# Neutrality ratio of an amphoteric trap under two-carrier injection

## Result and conventions

An amphoteric trap has three charge states, $+$, $0$ and $-$, with charge $zq$, where $z=+1,0,-1$ and $q>0$ is the elementary charge. Electrons and holes pass it with current densities $j_n$ and $j_p$, both counted as positive magnitudes. The particle fluxes are

$$F_n=\frac{j_n}{q},\qquad F_p=\frac{j_p}{q}.$$

A capture cross-section is defined here as capture rate divided by particle flux. The first index names the captured carrier, the second the charge state *before* capture:

| Event | Transition | Rate |
|---|---|---|
| electron capture by a neutral trap | $0\to-$ | $a=\sigma_{n0}F_n$ |
| hole capture by a neutral trap | $0\to+$ | $b=\sigma_{p0}F_p$ |
| electron capture by a positive trap | $+\to0$ | $c=\sigma_{n+}F_n$ |
| hole capture by a negative trap | $-\to0$ | $d=\sigma_{p-}F_p$ |

Premises for both derivations:

- The fluxes at the trap are constant in time and positive; so are the four cross-sections.
- Emission is neglected: the four captures are the only transitions.
- Each event changes the charge by one unit.

**Claim.** The steady mean trap charge vanishes at

$$\boxed{\left(\frac{j_n}{j_p}\right)_{0}=\sqrt{\frac{\sigma_{p0}\,\sigma_{p-}}{\sigma_{n0}\,\sigma_{n+}}}}\tag{1}$$

It is negative for a larger ratio and positive for a smaller one.

## Derivation 1: rate equations for an ensemble

Let $P_+,P_0,P_-$ be the probabilities of the three states, with $P_++P_0+P_-=1$. Gain minus loss gives

$$\dot P_+=bP_0-cP_+,\qquad \dot P_-=aP_0-dP_-.\tag{2}$$

**Step 1: a steady state exists and is reached.** Insert $P_0=1-P_+-P_-$. Deviations $\delta P_\pm$ from a steady solution obey

$$\frac{d}{dt}\begin{pmatrix}\delta P_+\\ \delta P_-\end{pmatrix}=-K\begin{pmatrix}\delta P_+\\ \delta P_-\end{pmatrix},\qquad K=\begin{pmatrix}b+c&b\\ a&a+d\end{pmatrix}.$$

Trace and determinant are

$$S=a+b+c+d,\qquad D=(b+c)(a+d)-ab=bd+ac+cd.$$

Since $D>0$, the steady solution is unique. The eigenvalues of $K$ are

$$\lambda_{\pm}=\tfrac12\left(S\pm\sqrt{S^2-4D}\right),\qquad S^2-4D=(b+c-a-d)^2+4ab>0.\tag{3}$$

They are real. Their sum $S$ and product $D$ are positive, so both are positive. Every deviation decays, whatever the initial charge state.

**Step 2: steady occupancies.** Setting (2) to zero,

$$\frac{P_+}{P_0}=\frac bc,\qquad \frac{P_-}{P_0}=\frac ad,\qquad P_0=\frac{1}{1+b/c+a/d}.$$

**Step 3: mean charge.** With $\bar z=P_+-P_-$,

$$\bar z=\frac{b/c-a/d}{1+b/c+a/d}.\tag{4}$$

The denominator is positive. Hence $\bar z$ has the sign of $b/c-a/d$, which is the sign of $bd-ac$.

**Step 4: insert the fluxes.**

$$bd-ac=\sigma_{p0}\sigma_{p-}F_p^2-\sigma_{n0}\sigma_{n+}F_n^2.$$

This vanishes when

$$\left(\frac{F_n}{F_p}\right)^2=\frac{\sigma_{p0}\sigma_{p-}}{\sigma_{n0}\sigma_{n+}}.$$

The charge $q$ cancels in $F_n/F_p=j_n/j_p$, and the positive root is (1). Raising $j_n/j_p$ above it makes $bd-ac$ negative, so the mean charge is negative. $\blacksquare$

## Derivation 2: one trap followed through its cycles

Follow a single trap and define its mean charge as a time average,

$$\langle z\rangle_t=\lim_{T\to\infty}\frac1T\int_0^T z(t)\,dt .$$

No occupation probability and no balance equation is used.

**Step 1: choose the cycle.** A cycle starts when the trap becomes neutral and ends when it next becomes neutral. There are two kinds:

- $0\to-\to0$: an electron is captured, then a hole.
- $0\to+\to0$: a hole is captured, then an electron.

Each cycle consumes one electron and one hole.

**Step 2: which carrier arrives first?** In the neutral state, the waiting times for electron and hole capture are independent and exponential, with rates $a$ and $b$. The electron wins with probability

$$p_-=\int_0^\infty a\,e^{-at}e^{-bt}\,dt=\frac{a}{a+b},$$

and the hole with $p_+=b/(a+b)$. The neutral wait ends at the earlier of the two events, so its mean is

$$\tau_0=\int_0^\infty t\,(a+b)\,e^{-(a+b)t}\,dt=\frac1{a+b}.$$

**Step 3: how long does the charge stay?** A negative trap waits for a hole, a positive trap for an electron:

$$\tau_-=\int_0^\infty t\,d\,e^{-d\,t}\,dt=\frac1d,\qquad \tau_+=\frac1c .$$

Here $d$ in front of the exponential is the rate from the table.

**Step 4: average over one cycle.** The time integral of $z$ over a cycle has the mean

$$M=p_+\tau_+-p_-\tau_-=\frac{1}{a+b}\left(\frac bc-\frac ad\right).$$

The mean duration is

$$\Theta=\tau_0+p_+\tau_++p_-\tau_-=\frac{1}{a+b}\left(1+\frac bc+\frac ad\right).\tag{5}$$

**Step 5: long-time average.** Successive cycles are independent and identically distributed, with finite mean duration. The time integral of $|z|$ over a cycle does not exceed its duration, so its mean is finite too. The renewal-reward theorem then gives, with probability one,

$$\langle z\rangle_t=\frac{M}{\Theta}.$$

**Step 6: neutrality.** The average vanishes when $M=0$, that is, when

$$p_+\tau_+=p_-\tau_- .$$

Positive and negative charge must occupy equal mean times per cycle. In terms of fluxes,

$$\frac{\sigma_{p0}F_p}{\sigma_{n+}F_n}=\frac{\sigma_{n0}F_n}{\sigma_{p-}F_p}.$$

Multiplying by $\sigma_{p-}F_n/(\sigma_{n0}F_p)$ gives

$$\frac{\sigma_{p0}\sigma_{p-}}{\sigma_{n0}\sigma_{n+}}=\left(\frac{F_n}{F_p}\right)^2,$$

which is (1). If $F_n/F_p$ rises, the left side of the preceding equality falls and the right side rises. Then $M<0$, and the mean charge is negative. $\blacksquare$

## What each route assumes

**Common to both.** Fixed fluxes, capture without emission, and single-charge steps between neighbouring states.

**Derivation 1.** The transition rates are constants, independent of how long the trap has been in its state. The mean is an ensemble mean. In return, the route supplies the relaxation rates (3), and thus the approach to the steady state.

**Derivation 2.** Cycles are independent and statistically identical, with finite mean duration. The mean is a time average. For the charged states, Steps 4 to 6 use the mean dwell times $\tau_\pm$ alone. The dwell times may therefore have another distribution with the same means, for instance a fixed value, and (1) remains.

**Agreement.** $M/\Theta$ equals (4), so the two definitions of the mean give the same value under the common premises and constant rates.

**Dropping the no-emission premise.** Let $e_{n0},e_{n-}$ be electron emission rates and $e_{p0},e_{p+}$ hole emission rates from the labelled states. Electron emission raises the charge by one unit, so it adds to $b$ and $d$. Hole emission lowers it, and adds to $a$ and $c$. Neutrality becomes

$$(b+e_{n0})(d+e_{n-})=(a+e_{p0})(c+e_{p+}).$$

Setting the emission rates to zero restores (1).

## Reading the result

Write $x=j_n/j_p$, let $x_0$ be the right side of (1), and set

$$y=\frac{x}{x_0},\qquad \kappa=\sqrt{\frac{\sigma_{n0}\sigma_{p0}}{\sigma_{n+}\sigma_{p-}}}.$$

Then $b/c=\kappa/y$ and $a/d=\kappa y$, so (4) becomes

$$\bar z=\frac{\kappa\,(1/y-y)}{1+\kappa\,(y+1/y)}.\tag{6}$$

- **Common flux scale.** Multiplying both fluxes by one factor leaves $\bar z$ unchanged. It multiplies all rates in (3) by that factor.
- **Square root.** A fourfold increase of $\sigma_{p0}$ doubles $x_0$; a fourfold increase of $\sigma_{n0}$ halves it.
- **Neutral on average.** At $y=1$ a fraction $2\kappa/(1+2\kappa)$ of the traps is charged, half of them positively and half negatively.
- **Slope.** Differentiating (6) gives

$$\frac{d\bar z}{d\ln y}=-\left(\overline{z^2}-\bar z^{\,2}\right),\qquad \overline{z^2}=\frac{\kappa(y+1/y)}{1+\kappa(y+1/y)}.$$

The bracket is the variance of $z$ and is positive. The mean charge thus falls steadily as $j_n/j_p$ grows, and crosses zero once. At the crossing, the slope magnitude equals the charged fraction.

## Vertical NAND cell during hole erase

**Geometry.** The channel is a cylinder inside the memory stack, and the gate surrounds the stack. The channel is held at 20 V relative to the gate. Holes enter from the channel at radius $R_c$ and move outward; electrons enter from the gate at radius $R_g$ and move inward.

**From electrode currents to the trap.** If capture removes a negligible part of each current, radial continuity makes $r\,j_n(r)$ and $r\,j_p(r)$ constant. Therefore

$$x=\frac{j_n(r)}{j_p(r)}=\frac{R_g\,j_n(R_g)}{R_c\,j_p(R_c)}$$

at every radius in the nitride. Neutrality in terms of the injected current densities reads

$$\frac{j_n(R_g)}{j_p(R_c)}=\frac{R_c}{R_g}\,x_0.\tag{7}$$

Since $R_c<R_g$, the neutral point lies at a smaller ratio of electrode current densities than in a planar stack.

**Model inputs.** All entries below are assumed parameters of a model cell. The current densities are taken as the values at the stated voltage and are held fixed.

| Quantity | Assumed value |
|---|---|
| $\sigma_{n+}$ | 5 × 10⁻¹⁴ cm² |
| $\sigma_{n0}$ | 10⁻¹⁴ cm² |
| $\sigma_{p-}$ | 2 × 10⁻¹⁴ cm² |
| $\sigma_{p0}$ | 5 × 10⁻¹⁵ cm² |
| $R_c$ | 40 nm |
| $R_g$ | 60 nm |
| mid-nitride radius $r_m$ | 50 nm |
| nitride thickness $w$ | 6 nm |
| trap density $N_t$ | 10¹⁸ cm⁻³ |
| $j_p(R_c)$ | 0.01 A/cm² |
| $j_n(R_g)$ | 0.002 A/cm² |

**Sign of the steady charge.** Equation (1) gives $x_0=$ 0.447. The injected currents give $x=$ 0.300, which is smaller. By (6) the mean is $\bar z=$ 0.124: the erased nitride holds net positive charge, with a density $N_t\bar z$ of 1.24 × 10¹⁷ elementary charges per cm³.

**Back injection reverses the sign.** By (7), neutrality needs a gate electron current density of 0.00298 A/cm² at the same hole current. Doubling the assumed gate current passes this value and gives $\bar z=$ −0.0909. The steady charge is then negative although holes are still being injected. A longer pulse at these fixed currents leaves that steady value unchanged.

How does the steady trap charge change sign as back injection grows? The plot shows $\bar z$, $P_+$ and $P_-$ against the gate electron current density $j_n(R_g)$, with $j_p(R_c)$ held at 0.01 A/cm² and the cross-sections and radii as in the table. The positive fraction falls and the negative fraction rises until they cross at the marked neutral current, where $\bar z$ passes through zero although both fractions are still finite.

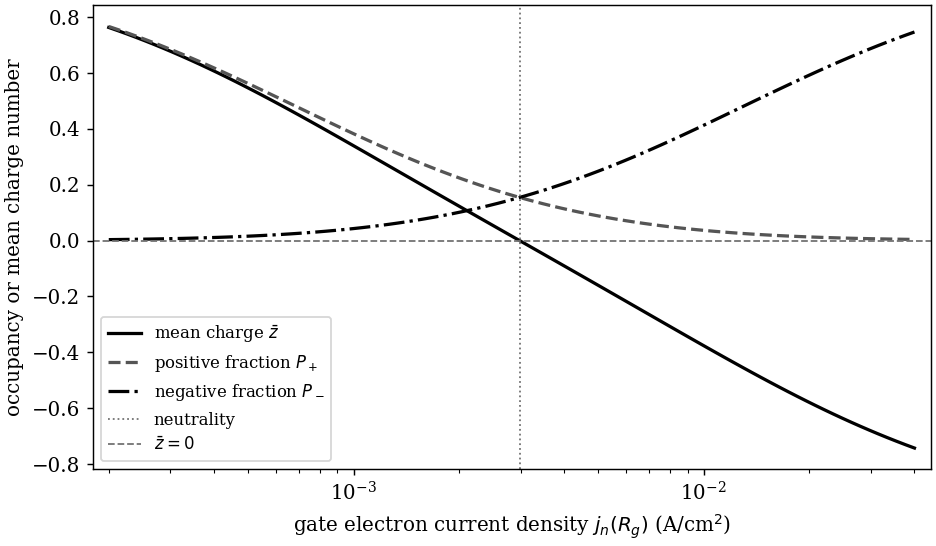

**Time to reach it.** At $r_m$, the slower relaxation rate in (3) corresponds to a time $1/\lambda_-$ of 1.15 ms for the original currents. Equation (1) describes the end of an erase pulse when the pulse lasts many such times.

**Cycling at constant mean charge.** By (5), a trap at $r_m$ completes $1/\Theta=$ 269 cycles per second. Each cycle brings one electron from the gate and one hole from the channel, so one elementary charge passes through the external circuit. The source delivers $qV$ per cycle, or 8.63 × 10⁻¹⁶ W per trap. A steady mean charge therefore does not mean that capture has stopped.

**Check of the current premise.** A trap population removes electrons and holes per unit path with coefficients

$$\Sigma_n=N_t(\sigma_{n+}P_++\sigma_{n0}P_0),\qquad \Sigma_p=N_t(\sigma_{p-}P_-+\sigma_{p0}P_0).$$

At fixed occupancies, $r\,j_n$ and $r\,j_p$ fall across the nitride by the factors $e^{-\Sigma_n w}$ and $e^{-\Sigma_p w}$. With the occupancies of the unattenuated model, the losses are 1.07 percent for electrons and 0.323 percent for holes. The flux ratio is lowest at the channel side, $xe^{-\Sigma_n w}=$ 0.297, and highest at the gate side, $xe^{\Sigma_p w}=$ 0.301. Both lie below $x_0$, so this correction leaves the sign positive throughout the layer.